# Two gaps, one temperature at 60 s

Top row of the new heating curves. Each ideal two-level defect starts near absolute zero and takes in heat at the same constant power, always in equilibrium and with no losses. For most of the run the 30 µeV defect (green) is hotter than the 20 µeV one (red). Then I looked at the right-hand edges of (a) and (b): the temperatures there are almost the same. A gap half as large again has made hardly any difference.

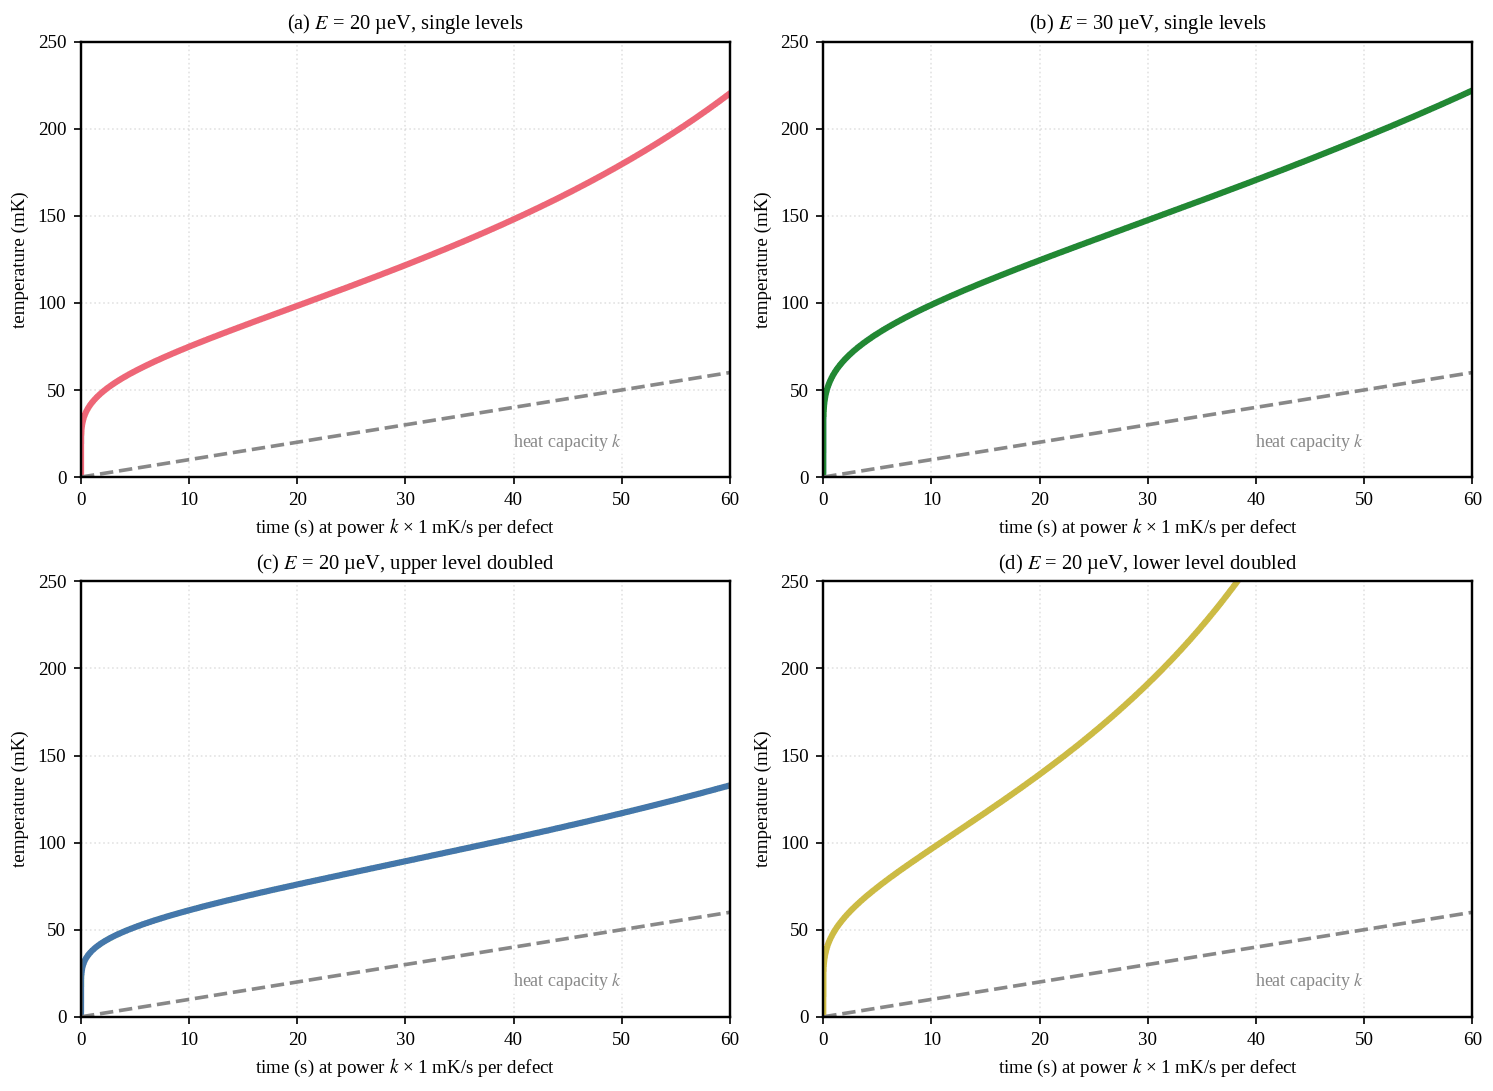

## Does a gap in between land there too?

My explanation is that the stored energy is $Ep$, the gap $E$ times the upper-level population $p$. At a fixed temperature, a small gap stores little because each excitation is cheap, and a large gap stores little because excitations are rare. Somewhere between, the storage is greatest. If 20 and 30 µeV sit on opposite sides of that maximum, a 25 µeV defect given the same heat should end up *colder than both*.

Quick sum. After 60 s each defect holds $k\times60$ mK, so $p=60\ \text{mK}/(E/k)$. For single levels,

$$T=\frac{E/k}{\ln[(1-p)/p]}.$$

With $E=25$ µeV, $E/k=290$ mK and $p=60/290=0.207$. The logarithm is 1.34, which gives $T\approx216$ mK. Set that against the two edges: it lies below both, by a few millikelvin. The explanation holds, and the storage maximum is a shallow one.

## The heat capacity at the edge

Equal heat and nearly equal temperature still leave the two defects in different states. Red has $p=60/232\approx0.26$, green only $60/348\approx0.17$. Their heat capacities should differ too, and the slopes give them directly:

$$\frac{C}{k}=\frac{1\ \text{mK/s}}{dT/dt}.$$

Between 50 and 60 s red climbs from about 180 to 220 mK. That is 4 mK/s, so $C\approx0.25k$ on average over the interval.

Same ten seconds on green: read the two temperatures, divide the rise by 10 s, invert. The answer comes out clearly larger than red's. As a check, $C/k=(E/kT)^2\,p(1-p)$ at 55 s gives 0.37 for green.

So the near-meeting at 60 s is a handover. Red is closer to equal populations and has less room left for heat, so with the power kept on it becomes the hotter of the two just beyond the frame.